Dear colleague,

You can remove the O 2p orbitals from a tight-binding model of SrTiO$_3$ and leave its Ti $t_{2g}$ band energies unchanged, provided you let the Hamiltonian of the remaining orbitals depend on energy. I derive this result, Löwdin partitioning, first by eliminating amplitudes and then by summing the paths of the resolvent. After applying it to the Ti–O model, I set out what each route assumes.

## Premises and statement

Take a finite set of linearly independent orbitals, with a Hermitian Hamiltonian matrix $H$ and an overlap matrix $S$, both independent of energy. Linear independence makes $S$ positive definite. The one-electron states solve $Hc=ESc$ and are normalised by $c^\dagger Sc=1$. Divide the orbitals into a kept set $P$ and an eliminated set $Q$, label the matrix blocks accordingly, and abbreviate

$$A(E)=ES_{QQ}-H_{QQ},\qquad V_{PQ}(E)=H_{PQ}-ES_{PQ},\qquad V_{QP}(E)=H_{QP}-ES_{QP}. \tag{1}$$

I call the energies at which $A$ is singular the $Q$ levels; they are the eigenvalues of the $Q$ orbitals taken by themselves. Away from them, define

$$H_{\rm eff}(E)=H_{PP}+(H_{PQ}-ES_{PQ})(ES_{QQ}-H_{QQ})^{-1}(H_{QP}-ES_{QP}). \tag{2}$$

The general claim is that an energy $E$ other than a $Q$ level is an eigenvalue of the full problem if and only if

$$H_{\rm eff}(E)\,c_P=E\,S_{PP}\,c_P \tag{3}$$

has a nonzero solution $c_P$.

By the *scalar case* I mean that the basis is orthonormal ($S=1$), that $P$ holds one orbital, and that this orbital couples to $Q$ ($H_{QP}\neq0$). Then $H_{\rm eff}(E)$ is a number $f(E)$, and (3) reads $f(E)=E$. A prime denotes $d/dE$. The weight $Z_n$ of an eigenvalue $E_n$ is $|c_P|^2$ for its normalised state, summed over an orthonormal set of states if the level is degenerate. There are three claims for the scalar case.

1. **Monotonicity.** The function $f$ decreases strictly between its poles.
2. **Bracketing.** Let $E$ be a real trial energy, not a pole, with $f(E)\neq E$. If the closed interval between $E$ and $f(E)$ contains no pole, a single eigenvalue of nonzero weight lies strictly inside it. If the interval contains a pole, at least one such eigenvalue lies inside.
3. **Weight.** An eigenvalue of nonzero weight satisfies $f(E_n)=E_n$, and

$$Z_n=\frac{1}{1-f'(E_n)}. \tag{4}$$

## First route: eliminating the amplitudes

### The effective Hamiltonian

Write $(H-ES)c=0$ as two block rows:

$$(H_{PP}-ES_{PP})\,c_P+V_{PQ}\,c_Q=0,\qquad V_{QP}\,c_P-A\,c_Q=0. \tag{5}$$

When $E$ is not a $Q$ level, the second row has the unique solution

$$c_Q=T(E)\,c_P,\qquad T=A^{-1}V_{QP}. \tag{6}$$

Inserting this in the first row gives $(H_{PP}+V_{PQ}A^{-1}V_{QP})\,c_P=ES_{PP}c_P$, which is (3) with the operator (2). The vector $c_P$ is nonzero, because otherwise (6) would make the whole eigenvector vanish. Conversely, if you have a nonzero solution of (3) and build $c_Q$ from (6), both rows of (5) hold, so $E$ is an eigenvalue. This proves the general claim.

### The norm from the energy derivative

For real $E$, Hermiticity gives $V_{PQ}A^{-1}=T^\dagger$. The three factors in the second term of (2) have the derivatives $-S_{PQ}$, $-A^{-1}S_{QQ}A^{-1}$ and $-S_{QP}$. The product rule therefore gives

$$H_{\rm eff}'=-S_{PQ}T-T^\dagger S_{QQ}T-T^\dagger S_{QP}.$$

The norm of the full vector, with $c_Q$ taken from (6), is

$$c^\dagger Sc=c_P^\dagger\left(S_{PP}+S_{PQ}T+T^\dagger S_{QP}+T^\dagger S_{QQ}T\right)c_P.$$

Comparing the two expressions, we obtain

$$c^\dagger Sc=c_P^\dagger\left[S_{PP}-H_{\rm eff}'(E)\right]c_P. \tag{7}$$

You can thus normalise a state from its $P$ amplitudes and the slope of the effective Hamiltonian.

### Monotonicity

In the scalar case, choose the $Q$ orbitals to be eigenvectors of $H_{QQ}$; a unitary change of basis within $Q$ leaves $f$ unchanged. Within each degenerate $Q$ level, rotate the orbitals so that at most one of them couples to $P$. The uncoupled orbitals are eigenstates of $H$ with zero weight and contribute nothing to $f$, so I set them aside. There remain $L\geq1$ orbitals with distinct energies $\varepsilon_q$ and nonzero couplings $v_q=H_{qP}$, and (2) becomes

$$f(E)=H_{PP}+\sum_{q=1}^{L}\frac{|v_q|^2}{E-\varepsilon_q},\qquad f'(E)=-\sum_{q=1}^{L}\frac{|v_q|^2}{(E-\varepsilon_q)^2}<0. \tag{8}$$

This is claim 1, and it identifies the poles of $f$ as the coupled $Q$ levels.

The function $D(E)=E-f(E)$ has slope greater than one. It tends to $-\infty$ just above each pole and as $E\to-\infty$, and to $+\infty$ just below each pole and as $E\to+\infty$. Each of the $L+1$ intervals into which the poles cut the real axis therefore contains one root of $D$. The coupled problem has dimension $L+1$, so these roots are all of its eigenvalues.

### Bracketing

Put $F=f(E)$ and suppose that the closed interval between $E$ and $F$ has no pole. By the mean value theorem there is a point $\xi$ inside it for which

$$D(E)=E-F,\qquad D(F)=f(E)-f(F)=f'(\xi)\,(E-F).$$

Since $f'(\xi)<0$, these two values have opposite signs. Hence $D$ has a root strictly between $E$ and $F$, and the root is unique because $D$ increases.

Now let the interval contain a pole, and take $F>E$. Then $D(E)<0$, while $D$ rises to $+\infty$ on approaching the first pole above $E$, so a root occurs before that pole. For $F<E$ we have $D(E)>0$, and $D$ falls to $-\infty$ on approaching the first pole below $E$, with the same conclusion. This completes claim 2.

### Weight

At a root $E_n$, equation (6) gives the amplitudes $c_q=v_qc_P/(E_n-\varepsilon_q)$. Normalisation then requires

$$1=|c_P|^2\left[1+\sum_{q=1}^{L}\frac{|v_q|^2}{(E_n-\varepsilon_q)^2}\right]=|c_P|^2\left[1-f'(E_n)\right],$$

which is the scalar form of (7) and proves claim 3. It also shows that $-f'(E_n)$ is the ratio of the weight in $Q$ to the weight in $P$.

## Second route: paths and poles of the resolvent

### Summing the paths

I start again from the premises, with a complex energy $z$ and the resolvent $G(z)=(zS-H)^{-1}$. Separate its inverse into diagonal and off-diagonal blocks:

$$zS-H=g^{-1}-W,\qquad g=\begin{pmatrix}g_P&0\\0&A^{-1}\end{pmatrix},\qquad W=\begin{pmatrix}0&V_{PQ}\\V_{QP}&0\end{pmatrix}.$$

Here $g_P=(zS_{PP}-H_{PP})^{-1}$, and the blocks (1) are evaluated at $z$. The Neumann series

$$G=g+gWg+gWgWg+\cdots \tag{9}$$

converges when all eigenvalues of $gW$ have modulus below one.

To find such energies, write $S=S_0+S_1$, where $S_0$ holds the diagonal blocks and $S_1$ the off-diagonal ones. As $|z|\to\infty$, $gW$ tends to $-S_0^{-1}S_1$. If $y$ is an eigenvector of $S_0^{-1}S_1$ with eigenvalue $\lambda$, then

$$y^\dagger(S_0\pm S_1)\,y=(1\pm\lambda)\,y^\dagger S_0\,y.$$

The matrix $S_0+S_1$ is $S$, and $S_0-S_1$ is the overlap matrix after the sign of every $Q$ orbital has been reversed. Both are positive definite, as is their mean $S_0$, so $-1<\lambda<1$. By continuity of the eigenvalues, (9) converges for all sufficiently large $|z|$.

Each factor $W$ in (9) moves the electron from one set to the other. A path that begins and ends in $P$ therefore contains an even number of them and consists of successive excursions into $Q$. Each excursion contributes the factor $\Sigma(z)=V_{PQ}A^{-1}V_{QP}$, so that

$$G_{PP}=g_P+g_P\Sigma g_P+g_P\Sigma g_P\Sigma g_P+\cdots=\left(g_P^{-1}-\Sigma\right)^{-1}.$$

Since $H_{PP}+\Sigma$ is the expression (2), we have

$$\left[zS_{PP}-H_{\rm eff}(z)\right]G_{PP}(z)=1. \tag{10}$$

All entries in (10) are rational functions of $z$. An identity between rational functions that holds for large $|z|$ holds wherever they are finite, so (10) extends to energies at which the series diverges.

### Reading off the eigenvalues

By the spectral theorem for Hermitian $H$ and positive definite $S$, there is a complete set of eigenvectors $c^{(j)}$ with real eigenvalues $E_j$. The matrix $C$ having them as columns obeys $C^\dagger SC=1$, and $C^\dagger HC$ is the diagonal matrix of the $E_j$. Inverting $C^\dagger(zS-H)C$ and taking the $PP$ block of $G$ gives

$$G_{PP}(z)=\sum_j\frac{c_P^{(j)}\,c_P^{(j)\dagger}}{z-E_j}. \tag{11}$$

Let $E$ be an eigenvalue that is not a $Q$ level. Its eigenvectors have $c_P\neq0$, since an eigenvector confined to $Q$ would make $A(E)$ singular. The residue $R$ of (11) at $E$ is then a nonzero positive semidefinite matrix whose range is spanned by these vectors $c_P$. Multiply (10) by $z-E$ and let $z\to E$ to obtain $[ES_{PP}-H_{\rm eff}(E)]R=0$, which is (3).

Conversely, if $ES_{PP}-H_{\rm eff}(E)$ is singular, (10) forbids $G_{PP}$ to be finite at $E$. By (11), $E$ is then an eigenvalue, and the general claim is proved a second time.

### Weight

In the scalar case, (10) and (11) combine to

$$G_{PP}(z)=\sum_n\frac{Z_n}{z-E_n},\qquad f(z)=z-\frac{1}{G_{PP}(z)}, \tag{12}$$

where $n$ runs over the distinct eigenvalues of nonzero weight. The matrix $C$ is now unitary, so $\sum_nZ_n=1$. The sum has at least two terms, because with a single term the $P$ orbital would be an eigenstate, contrary to $H_{QP}\neq0$. Thus $0<Z_n<1$, and the poles of $f$ are the zeros of $G_{PP}$.

Near $E_n$ the resolvent is $Z_n/(z-E_n)$ plus a regular function, which gives

$$f(z)=z-\frac{z-E_n}{Z_n}+O\!\left((z-E_n)^2\right).$$

It follows that $f(E_n)=E_n$ and $f'(E_n)=1-1/Z_n$, which is claim 3.

### Monotonicity

Treat the $Z_n$ as probabilities and write $\langle x\rangle=\sum_nZ_nx_n$. For real $E$ that is neither an $E_n$ nor a pole of $f$, put $x_n=1/(E-E_n)$. Then $G_{PP}=\langle x\rangle$ and $G_{PP}'=-\langle x^2\rangle$, and differentiating (12) gives

$$f'(E)=1+\frac{G_{PP}'}{G_{PP}^2}=-\frac{\langle x^2\rangle-\langle x\rangle^2}{\langle x\rangle^2}. \tag{13}$$

The numerator is the variance of at least two distinct numbers, so it is positive. At the eigenvalues themselves, $f'=1-1/Z_n$ is negative as well. This proves claim 1.

### Bracketing

For a trial energy as specified in claim 2, equation (12) gives $[E-f(E)]\,G_{PP}(E)=1$, or

$$\sum_nZ_nr_n=1,\qquad r_n=\frac{f(E)-E}{E_n-E}. \tag{14}$$

The $r_n$ are distinct and their mean is one, so at least one of them exceeds one. The inequality $r_n>1$ says that $E_n$ lies on the same side of $E$ as $f(E)$ does, and closer to $E$. An eigenvalue therefore lies strictly between $E$ and $f(E)$, whether or not a pole does.

Between two neighbouring $E_n$, the function $G_{PP}$ runs continuously from $+\infty$ to $-\infty$ and so has a zero, which is a pole of $f$. An interval free of poles can therefore contain no more than one $E_n$, and claim 2 is complete.

## Folding O 2p into Ti $t_{2g}$

My model of cubic SrTiO$_3$ has Ti on a simple cubic lattice and O midway between neighbouring Ti sites. For the lattice constant I take the compiled room-temperature value $a$ = 3.905 Å (listed by Yubo Zhang 2017). The basis consists of orthonormal Ti $t_{2g}$ and O 2p orbitals, and the spin-independent Hamiltonian consists of site energies and nearest-neighbour Ti–O hopping. The O 2p level is the zero of energy. I assume a $t_{2g}$ level at $\Delta$ = 3 eV and a $\pi$ hopping amplitude $t$ = 1 eV, so the numbers below belong to this model and not to the crystal.

By the mirror symmetries of the bonds, $d_{xy}$ couples to $p_y$ on the two oxygens along $x$ and to $p_x$ on the two along $y$, with opposite signs on opposite sides. The orbitals $d_{yz}$ and $d_{zx}$ form separate blocks, obtained by permuting the axes. At wave vector $\mathbf k$, the two bonds along $x$ give the Bloch sum $t(e^{ik_xa/2}-e^{-ik_xa/2})=2it\sin(k_xa/2)$, and likewise along $y$. Absorbing the factors $i$ into the oxygen Bloch functions leaves

$$H(\mathbf k)=\begin{pmatrix}\Delta&t\gamma_x&t\gamma_y\\t\gamma_x&0&0\\t\gamma_y&0&0\end{pmatrix},\qquad \gamma_x=2\sin\frac{k_xa}{2},\quad \gamma_y=2\sin\frac{k_ya}{2}.$$

Let $P$ be the $d_{xy}$ Bloch function and put $\gamma^2=\gamma_x^2+\gamma_y^2$. Equation (2) gives

$$f(E)=\Delta+\frac{t^2\gamma^2}{E}=\Delta+\frac{4t^2}{E}-\frac{2t^2}{E}\left(\cos k_xa+\cos k_ya\right). \tag{15}$$

You can read this as a square lattice of Ti orbitals with site energy $\Delta+4t^2/E$ and Ti–Ti hopping matrix element $-t^2/E$. For $\gamma\neq0$ we are in the scalar case, with one pole at $E=0$. Solving $f(E)=E$ and using $f'=-t^2\gamma^2/E^2$ in (4) gives

$$E_\pm=\frac{\Delta\pm\Omega}{2},\qquad Z_\pm=\frac12\left(1\pm\frac{\Delta}{\Omega}\right),\qquad \Omega=\sqrt{\Delta^2+4t^2\gamma^2}. \tag{16}$$

The two weights add to one, so the oxygen weight of the upper band equals the Ti weight $Z_-$ of the lower band.

| $(k_xa,\,k_ya)$ | $\gamma^2$ | $E_-$ (eV) | $E_+$ (eV) | $Z_+$ |
|---|---|---|---|---|
| $(\pi/2,\,0)$ | 2 | -0.56 | 3.56 | 0.864 |
| $(\pi,\,0)$ | 4 | -1.00 | 4.00 | 0.800 |
| $(\pi,\,\pi)$ | 8 | -1.70 | 4.70 | 0.734 |

At the zone centre the Ti orbital decouples and has energy $\Delta$. Expanding $E_+$ to second order in $k$ gives $\Delta+t^2a^2(k_x^2+k_y^2)/\Delta$, so the in-plane mass is $m^*=\hbar^2\Delta/(2t^2a^2)$, or 0.75 electron masses.

If you freeze the energy in (15) at $E=\Delta$, bracketing gives $\Delta<E_+<f(\Delta)$ for $\gamma\neq0$. The frozen model therefore overestimates the width of the upper band: it gives $8t^2/\Delta$ = 2.67 eV, against 1.70 eV from (16).

Repeated application of $f$ at $(\pi,\pi)$, starting from $\Delta$, gives 5.67, 4.41, 4.81 and 4.66 eV, and each successive pair encloses $E_+$. Near a root, each step multiplies the error to first order by $f'(E_n)=1-1/Z_n$, here −0.36. A root thus attracts the iteration when $Z_n>1/2$ and repels it when $Z_n<1/2$, as the lower band does.

The plot below shows $f(E)$ from (15) above its pole at the three tabulated wave vectors, with $\Delta$ = 3 eV and $t$ = 1 eV. Each curve falls monotonically and meets the diagonal once, at $E_+$, and the steeper it is there, the smaller is the Ti weight $Z_+$. The vertical lines mark the first bracket at $(\pi,\pi)$, where $\Delta$ and $f(\Delta)$ = 5.67 eV enclose the root at 4.70 eV.

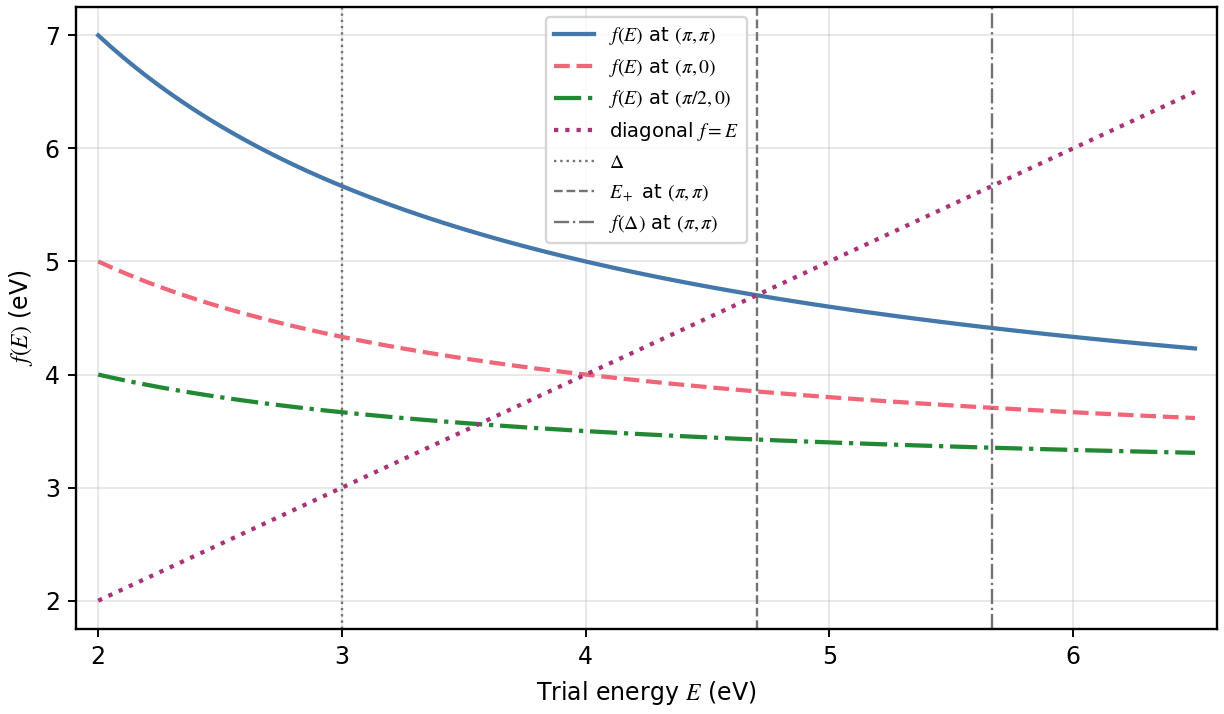

The weight also fixes how a level responds to a parameter $\eta$ of the Hamiltonian. Differentiating $E_n=f(E_n,\eta)$ and using (4) gives

$$\frac{dE_n}{d\eta}=Z_n\,\frac{\partial f}{\partial\eta}. \tag{17}$$

With $\eta=\Delta$, a small shift of the Ti level moves each band by the fraction $Z_\pm$ of that shift. With $\eta=k_x$, the group velocity of the upper band is $2Z_+t^2a\sin(k_xa)/(\hbar E_+)$, which is 2.9 × 10⁵ m/s at $(\pi/2,0)$.

## What each route assumes

**The first route** obtains (2) and (3) from the invertibility of $A$ at the one energy under study; that step uses neither Hermiticity nor the positivity of $S$. The norm identity (7) adds Hermiticity, real $E$, and the energy independence of $H$ and $S$. The three scalar claims then rest on diagonalising $H_{QQ}$, whose real levels and squared couplings fix the sign in (8). This route needs no prior knowledge of the full spectrum, and it returns the eliminated oxygen amplitudes through (6).

**The second route** uses the positivity of $S$ to make the path series converge, and the finite basis to continue its sum as a rational function. It also uses the completeness of the eigenvectors of the full problem, but it does not diagonalise $H_{QQ}$. Its scalar arguments need nothing beyond the form (12), with real energies and positive weights that add to one. If you supply any finite list of two or more distinct line positions with positive strengths normalised to one, the function $f$ built from them by (12) therefore obeys all three claims.

**Both routes** exclude the $Q$ levels from the general claim. An eigenstate with $c_P=0$ satisfies $Ac_Q=0$, so it sits where (6) is undefined, and it contributes no residue to (11). In the Ti–O model this is the oxygen combination $(0,\gamma_y,-\gamma_x)/\gamma$ at $E=0$, which you must add to the two bands (16) to have all three states.

**Both routes** also use orthonormality for the scalar claims. To see that this premise cannot simply be dropped, give each Ti–O bond a real overlap $\sigma$ with the same sign pattern as $t$. The eigenvalues of $S$ are then $1$ and $1\pm\sigma\gamma$, so $0<\sigma^2<1/8$ keeps $S$ positive definite throughout the zone. Equation (2) becomes

$$H_{\rm eff}(E)=\Delta+\frac{\gamma^2(t-\sigma E)^2}{E},\qquad H_{\rm eff}'(E)=\gamma^2\left(\sigma^2-\frac{t^2}{E^2}\right).$$

For $\gamma\neq0$ the slope is positive when $|E|>|t/\sigma|$, so monotonicity is lost. At large positive $E$, $H_{\rm eff}$ grows as $\sigma^2\gamma^2E$; both $E$ and $H_{\rm eff}(E)$ eventually lie above the pole and all the eigenvalues, so bracketing is lost too. Equations (2), (3) and (7) still hold, and $1/(1-H_{\rm eff}')$ at an eigenvalue still equals $|c_P|^2$. The norm now contains Ti–O cross terms, however, so it no longer divides into a Ti weight $|c_P|^2$ and an oxygen weight $c_Q^\dagger c_Q$.